# Current loss from a trap-blocked disc in strong inversion

A trapped charge that switches off conduction in a small disc of a uniform channel, far from its edges, lowers the drain current by twice the fraction of the channel area that the disc covers. The problem below derives this rule, bounds its error in a channel of finite size, and converts the current step into an equivalent shift of the threshold voltage.

## Problem

A planar silicon n-channel transistor is biased in strong inversion at a small drain voltage. A trap in the gate oxide above the centre of the channel is either neutral or holds one electron. When it is charged, it removes conduction within a disc of radius $a$ beneath it.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Channel width | $W$ | 100 nm | given |
| Channel length | $L$ | 50 nm | given |
| Gate overdrive, trap neutral | $V_{ov}=V_G-V_T$ | 0.5 V | given |
| Drain–source voltage | $V_D$ | 20 mV | given |
| Radius of the blocked disc | $a$ | 2 nm | assumed |
| Electron mobility | $\mu$ | 200 cm²/(V s) | assumed |
| Gate capacitance per area | $C_{ox}$ | 2.5 µF/cm² | assumed |

Here $V_G$ is the gate voltage and $V_T$ the threshold voltage. The assumed entries define a model device, and the results that depend on them belong to that model. Use the following premises.

1. The inversion layer is a two-dimensional continuum that obeys a local Ohm's law, $\mathbf K=-\sigma\nabla\phi$, in the steady state. The sheet current density $\mathbf K$ is a current per unit width, $\sigma$ is the sheet conductance, and $\phi$ is the quasi-Fermi potential of the electrons, measured from the source.
2. The current is taken to first order in $V_D$. The electron sheet density is then the uniform one at zero drain bias, $n_s=C_{ox}V_{ov}/q$, where $q$ is the elementary charge. The sheet conductance is $\sigma=q\mu n_s$, with $\mu$ independent of gate voltage.
3. Source and drain are equipotentials across the full width. They stay at $0$ and $V_D$ in both states of the trap. No current crosses the two side edges.
4. The neutral trap leaves the sheet uniform. The charged trap sets the conductance to zero inside the disc and leaves it unchanged outside.

**Tasks**

- **(a)** Find the drain current with the trap neutral.
- **(b)** Find the potential and the current pattern around the blocked disc.
- **(c)** Derive the relative current drop for a disc that is small and far from all edges, and evaluate it.
- **(d)** Bound the error of that formula for the centred trap and for a trap 10 nm from the nearest edge. Find the trap positions for which the error is guaranteed to be at most 5 %.
- **(e)** Find the drop if the disc keeps an assumed fraction $\eta$ = 0.5 of the sheet conductance.
- **(f)** Express the drop of part (c) as a threshold shift, and compare it with the effect of removing one electron evenly from the whole channel.
- **(g)** Find how the drop changes with the width and length of the channel.

## Solution

Put the origin at the centre of the disc, with $x$ pointing from source to drain and $y$ across the width. Polar coordinates follow from $x=r\cos\theta$ and $y=r\sin\theta$. The potential rises toward the drain, so conventional current flows in the $-x$ direction. The drain current counts as positive when it enters the channel at the drain.

Write $I_0$ for the current with the trap neutral and $I$ for the current with the trap charged. The loss, the relative drop and the blocked area fraction are

$$\Delta I=I_0-I,\qquad \delta=\frac{\Delta I}{I_0},\qquad f=\frac{\pi a^2}{WL}.$$

### (a) The channel with the trap neutral

Charge conservation in the steady state requires $\nabla\cdot\mathbf K=0$. Wherever $\sigma$ is uniform and nonzero, Ohm's law turns this into Laplace's equation, $\nabla^2\phi=0$. The solution that meets the contact and edge conditions of premise 3 is linear:

$$\phi_0=\phi_c+E_0x,\qquad E_0=\frac{V_D}{L}. \tag{1}$$

The constant $\phi_c$ is the potential at the position of the trap, which is $V_D/2$ for the centred trap. The current density has the uniform magnitude $K_0=\sigma E_0$, and multiplying by the width gives

$$I_0=K_0W=G_0V_D,\qquad G_0=\sigma\frac{W}{L}. \tag{2}$$

A farad per second is a siemens, and a siemens times a volt is an ampere. The data therefore give:

- $n_s$ = (2.5 µF/cm²)(0.5 V)/(1.60 × 10⁻¹⁹ C) = 7.80 × 10¹² cm⁻²
- $\sigma=\mu C_{ox}V_{ov}$ = (200 cm²/(V s))(2.5 µF/cm²)(0.5 V) = 250 µS
- $E_0$ = (20 mV)/(50 nm) = 0.400 V/µm
- $K_0$ = (250 µS)(0.400 V/µm) = 100 µA/µm
- $I_0$ = (100 µA/µm)(0.100 µm) = **10 µA**

### (b) The flow around the disc

For this step take the sheet to be unbounded; part (d) accounts for the edges. Two conditions fix the solution. Far from the disc the potential gradient must tend to $E_0$ along $x$. At the rim no current may enter the disc, so $\partial\phi/\partial r=0$ at $r=a$.

In polar coordinates Laplace's equation reads

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{1}{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .$$

The applied term $E_0x$ varies as $\cos\theta$, and the solutions with this angular dependence are $r\cos\theta$ and $\cos\theta/r$. Write $\phi=\phi_c+(Ar+B/r)\cos\theta$. The distant condition gives $A=E_0$, and the rim condition gives $A-B/a^2=0$. Hence

$$\phi=\phi_c+E_0\left(r+\frac{a^2}{r}\right)\cos\theta,\qquad r\ge a. \tag{3}$$

The disc adds a two-dimensional dipole term that decays as $1/r$. On the rim this term equals the applied one:

$$\phi(a,\theta)=\phi_c+2E_0a\cos\theta. \tag{4}$$

The voltage between the two ends of the diameter along $x$ thus doubles, from $2E_0a$ = 1.60 mV to $4E_0a$ = 3.20 mV.

Differentiating equation (3) gives the radial and tangential current densities:

$$K_r=-K_0\left(1-\frac{a^2}{r^2}\right)\cos\theta,\qquad K_\theta=K_0\left(1+\frac{a^2}{r^2}\right)\sin\theta .$$

The current density vanishes at the two rim points that face the contacts. At the two flanks, $\theta=\pm\pi/2$, it reaches $2K_0$ = 200 µA/µm.

Now count the current that crosses the line $x=0$. The disc removes the current $2aK_0$ that used to cross its diameter. Beside the disc the magnitude of the current density is $K_0(1+a^2/y^2)$, so the surplus on the two sides together is

$$2\int_a^\infty K_0\frac{a^2}{y^2}\,dy=2aK_0 .$$

The surplus equals the current removed from the diameter. The amount $2aK_0$ = 0.400 µA is therefore rerouted around the disc, and the blocked share of the width, $2a/W$, does not measure the loss. The loss at fixed voltage has to be found at the contacts.

### (c) The current lost at the contacts

Return to the finite rectangle. Let $\phi$ be its true potential with the trap charged, and let $\phi_0$ be the linear potential of equation (1). Both satisfy Laplace's equation in the rectangle with the disc cut out. Green's second identity for that region gives

$$\oint\left(\phi_0\frac{\partial\phi}{\partial n}-\phi\frac{\partial\phi_0}{\partial n}\right)d\ell=0, \tag{5}$$

where $n$ is the normal pointing out of the conducting region and the integral covers its whole boundary. The boundary has four kinds of part.

- **Side edges.** Both normal derivatives vanish, so the contribution is zero.
- **Source.** Both potentials vanish, so the contribution is zero.
- **Drain.** Both potentials equal $V_D$. The normal derivatives integrate to $I/\sigma$ and $I_0/\sigma$, so the contribution is $V_D(I-I_0)/\sigma=-V_D\,\Delta I/\sigma$.
- **Rim.** The outward normal points into the disc, so $\partial/\partial n=-\partial/\partial r$. Here $\partial\phi/\partial n=0$ and $\partial\phi_0/\partial n=-E_0\cos\theta$. With $d\ell=a\,d\theta$, the contribution is $E_0a\int_0^{2\pi}\phi(a,\theta)\cos\theta\,d\theta$.

Setting the sum to zero and using $E_0=V_D/L$ gives

$$\Delta I=\frac{\sigma a}{L}\int_0^{2\pi}\phi(a,\theta)\cos\theta\,d\theta. \tag{6}$$

Equation (6) holds for any disc that lies inside the rectangle. It expresses the change of the terminal current through the potential on the rim.

For a small disc far from all edges, insert the rim potential of the unbounded sheet, equation (4). The constant $\phi_c$ integrates to zero against $\cos\theta$, and $\int_0^{2\pi}\cos^2\theta\,d\theta=\pi$. Therefore

$$\Delta I=\frac{\sigma a}{L}\,2\pi E_0a=\frac{2\pi a^2\sigma V_D}{L^2}. \tag{7}$$

Dividing by $I_0=\sigma WV_D/L$ gives the result:

$$\boxed{\;\delta=\frac{\Delta I}{I_0}=\frac{2\pi a^2}{WL}=2f\;} \tag{8}$$

The factor of two comes from equation (4). The applied term in the rim potential contributes $f$ to the relative drop, and the dipole term contributes another $f$. Both $\sigma$ and $V_D$ have cancelled, so at a given radius the relative drop is independent of the assumed mobility and gate capacitance.

With the data:

- $\pi a^2$ = 12.6 nm² and $WL$ = 5000 nm²
- $f$ = (12.6 nm²)/(5000 nm²) = 0.251 %
- $\delta=2f$ = **0.503 %**
- $\Delta I=\delta I_0$ = (0.503 %)(10 µA) = **50.3 nA**

As the trap captures and releases its electron, the drain current switches between 10.000 µA and 9.950 µA. The blocked share of the width, $2a/W$ = 4 %, is larger than this drop by the factor $L/(\pi a)$ = 7.96.

### (d) The error caused by the finite channel

The one approximation made within the model was the use of equation (4) in a finite rectangle. Its effect can be bounded with two minimum principles for Ohmic conduction. Let $G=I/V_D$ be the conductance with the trap charged, so that the true relative drop is $\delta=1-G/G_0$.

- **Dirichlet's principle.** Among continuous, piecewise smooth potentials $\psi$ with the prescribed contact values, the true one minimises the power $\int\sigma|\nabla\psi|^2\,dA$. The minimum is $GV_D^2$.
- **Thomson's principle.** Among divergence-free current patterns that carry a prescribed total current $I_0$ between the contacts and cross no insulating boundary, the true one minimises the power $\int|\mathbf K|^2/\sigma\,dA$. The minimum is $I_0^2/G$.

Let $b>a$ be the distance from the centre of the disc to the nearest contact or side edge. A circle of radius $b$ around that centre fits in the channel. Outside this circle, keep the uniform solution of part (a). In the ring $a<r<b$, use

$$\psi=\phi_c+C\left(r+\frac{a^2}{r}\right)\cos\theta,$$

with a constant $C$ still to be chosen, and define $s=a^2/b^2$. The angular integral of $|\nabla\psi|^2$ is $2\pi C^2(1+a^4/r^4)$, so the power in the ring is

$$P=2\pi\sigma C^2\int_a^b\left(1+\frac{a^4}{r^4}\right)r\,dr=\pi b^2\sigma C^2(1-s^2). \tag{9}$$

This replaces the power $\pi b^2\sigma E_0^2$ that the uniform solution dissipates inside the circle. The uniform solution dissipates $\sigma E_0^2WL=G_0V_D^2=I_0^2/G_0$ in the whole channel.

**Trial potential.** Continuity of the potential at $r=b$ requires $C=E_0/(1+s)$. By equation (9), the power changes by

$$\pi b^2\sigma E_0^2\left(\frac{1-s}{1+s}-1\right)=-\frac{2\pi a^2\sigma E_0^2}{1+s}.$$

Dirichlet's principle then gives $G/G_0\le1-2f/(1+s)$.

**Trial current.** Take $\mathbf K=-\sigma\nabla\psi$ in the ring. This pattern is divergence-free and does not cross the rim. Continuity of the radial current at $r=b$ requires $C=E_0/(1-s)$, and the power changes by

$$\pi b^2\sigma E_0^2\left(\frac{1+s}{1-s}-1\right)=\frac{2\pi a^2\sigma E_0^2}{1-s}.$$

Thomson's principle then gives $G_0/G\le1+2f/(1-s)$.

Solving both inequalities for $\delta$ brackets the true drop:

$$\frac{2f}{1+s}\le\delta\le\frac{2f}{1-s+2f}. \tag{10}$$

It follows that $2f/\delta$ lies between $1-s$ and $1+s$, or

$$\left|\frac{2f}{\delta}-1\right|\le\frac{a^2}{b^2}. \tag{11}$$

This proves equation (8) in the limit $a/b\to0$ and gives "far from the edges" a quantitative meaning. Since $b$ cannot exceed half the width or half the length, $a\ll b$ also implies $a\ll W$ and $a\ll L$.

| Trap position | $b$ (nm) | Error bound $s$ (%) | Lower bound on $\delta$ (%) | Upper bound on $\delta$ (%) |
|---|---|---|---|---|
| Centre | 25 | 0.640 | 0.4995 | 0.5033 |
| Nearer an edge | 10 | 4 | 0.4833 | 0.5209 |

The value $2f$ = 0.5027 % lies inside both brackets.

For a relative error of at most $\varepsilon$, equation (11) shows that $b\ge b_{\min}=a/\sqrt\varepsilon$ is sufficient. With $\varepsilon$ = 5 %, this gives $b_{\min}$ = 8.94 nm. The qualifying trap positions fill a central rectangle of sides $W-2b_{\min}$ = 82.1 nm and $L-2b_{\min}$ = 32.1 nm, which covers 52.7 % of the channel area.

Compared with the two bounds of equation (10), the small-disc result $2f$ = 0.503 % lies between them at every plotted distance $b$ from the nearest edge, with $a$ = 2 nm, $W$ = 100 nm and $L$ = 50 nm held fixed. The bracket that contains the true drop is wide near an edge and narrows roughly as $a^2/b^2$ toward the centred trap at $b$ = 25 nm. To the right of the line at $b_{\min}$, the error of $2f$ is guaranteed to be at most 5 %.

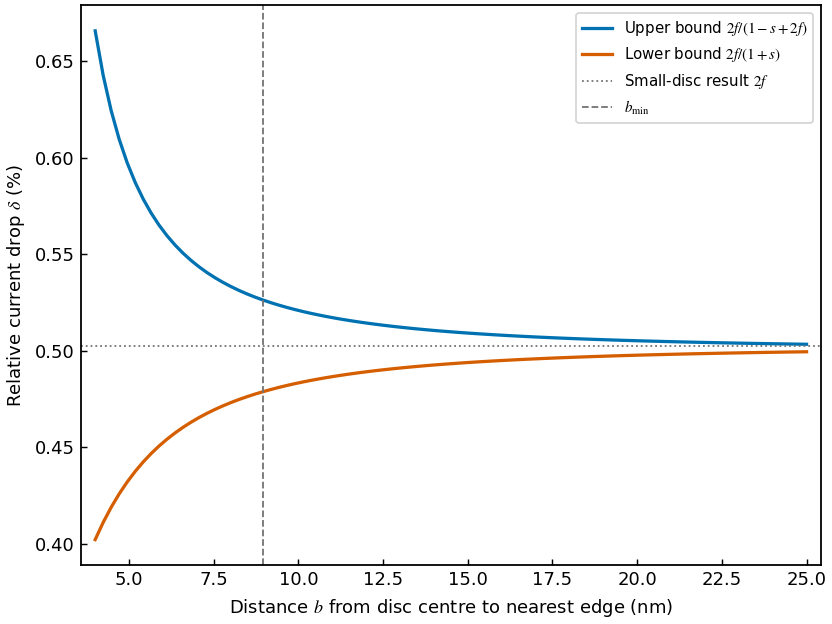

### (e) A disc that still conducts

Relax premise 4 so that the disc has the sheet conductance $\eta\sigma$, with $0\le\eta\le1$. Keep the disc small and far from the edges, and use the unbounded sheet for the local solution. The potential must be finite at the origin, so write

$$\phi_{\text{in}}=\phi_c+\gamma E_0r\cos\theta,\qquad \phi_{\text{out}}=\phi_c+E_0\left(r+\beta\frac{a^2}{r}\right)\cos\theta .$$

Continuity of the potential at the rim gives $1+\beta=\gamma$. Continuity of the radial current gives $1-\beta=\eta\gamma$. The solution is

$$\beta=\frac{1-\eta}{1+\eta},\qquad \gamma=\frac{2}{1+\eta}.$$

Current now crosses the rim, so the first term in equation (5) contributes there. The constant part of $\phi_0$ drops out because the net current into the disc is zero. The part $E_0a\cos\theta$ remains, and equation (6) becomes

$$\Delta I=\frac{\sigma a}{L}\int_0^{2\pi}\left[\phi_{\text{out}}-a\frac{\partial\phi_{\text{out}}}{\partial r}\right]_{r=a}\cos\theta\,d\theta .$$

The bracket equals $\phi_c+2\beta E_0a\cos\theta$. Integrating and dividing by $I_0$ gives

$$\delta_\eta=2f\,\frac{1-\eta}{1+\eta}=\gamma\,(1-\eta)f. \tag{12}$$

The product $(1-\eta)f$ is the fractional reduction of the area-averaged conductance. The multiplier $\gamma$ is the factor by which the potential gradient inside the disc exceeds $E_0$. It tends to 1 for a weak disturbance, $\eta\to1$, and to 2 for complete blocking, where equation (8) is recovered.

For $\eta$ = 0.5, the multiplier is $\gamma$ = 1.33 and the drop is $\delta_\eta$ = **0.168 %**, or 16.8 nA. Halving the conductance of the disc thus produces one third of the loss caused by blocking it completely.

### (f) The equivalent threshold shift

Define $\Delta V_T$ as the increase of threshold voltage that would lower the current of the uniform channel by the same $\Delta I$ at the stated bias. By premise 2 and equation (2), $I_0$ is proportional to $V_{ov}$. The transconductance is therefore

$g_m=\partial I_0/\partial V_G=I_0/V_{ov}$ = (10 µA)/(0.5 V) = 20 µS.

For the fully blocked disc,

$$\Delta V_T=\frac{\Delta I}{g_m}=\frac{2\pi a^2}{WL}\,V_{ov}, \tag{13}$$

which gives $\Delta V_T$ = (50.3 nA)/(20 µS) = **2.51 mV**.

For the comparison, the uniform channel holds on average $N=n_sWL$ = 390 electrons. Removing one of them evenly lowers $n_s$, and with it $\sigma$ and the current, by the fraction $1/N$. The corresponding drop and threshold shift are

$$\delta_u=\frac1N,\qquad \Delta V_{T,u}=\frac{V_{ov}}{N}=\frac{q}{C_{ox}WL}.$$

Their values are 0.256 % and 1.28 mV. The ratio of the two descriptions is

$$\frac{\delta}{\delta_u}=\frac{\Delta V_T}{\Delta V_{T,u}}=2\pi a^2n_s=2N_d, \tag{14}$$

where $N_d=\pi a^2n_s$ is the mean number of electrons in the area of the disc before it is blocked.

In this model $N_d$ = 0.980, so emptying the disc removes close to one electron, and the ratio is 1.96. For the same removed charge, equation (14) says that an empty disc costs twice as much current as an even thinning of the sheet.

### (g) Dependence on the channel dimensions

Hold $a$, $\sigma$, $V_{ov}$ and $V_D$ fixed and keep the trap at the centre, where $b$ is half the smaller of $W$ and $L$. Equations (2), (7), (8), (11) and (13) give the following values.

| $W$ (nm) | $L$ (nm) | $I_0$ (µA) | $\Delta I$ (nA) | $\delta$ (%) | $\Delta V_T$ (mV) | Error bound $s$ (%) |
|---|---|---|---|---|---|---|
| 100 | 50 | 10 | 50.3 | 0.503 | 2.51 | 0.640 |
| 200 | 50 | 20 | 50.3 | 0.251 | 1.26 | 0.640 |
| 50 | 100 | 2.50 | 12.6 | 0.503 | 2.51 | 0.640 |
| 50 | 25 | 10 | 201 | 2.01 | 10.1 | 2.56 |

The second row doubles the width. The absolute step $\Delta I$ is unchanged, because equation (7) does not contain $W$, while the current doubles and the relative drop halves.

The third row exchanges width and length. The area is the same, so the relative drop and the threshold shift are unchanged, while the current and the absolute step both fall by a factor of four.

The fourth row halves both dimensions. The current stays the same, while the step, the relative drop and the threshold shift all grow by a factor of four.

In each case the sheet is uniform and Ohmic, the response is linear in the drain voltage, and the contact potentials are fixed. Under these premises, a fully blocked disc whose centre lies a distance $b>a$ from the nearest edge lowers the current by the fraction $2\pi a^2/(WL)$, with a relative error of at most $a^2/b^2$.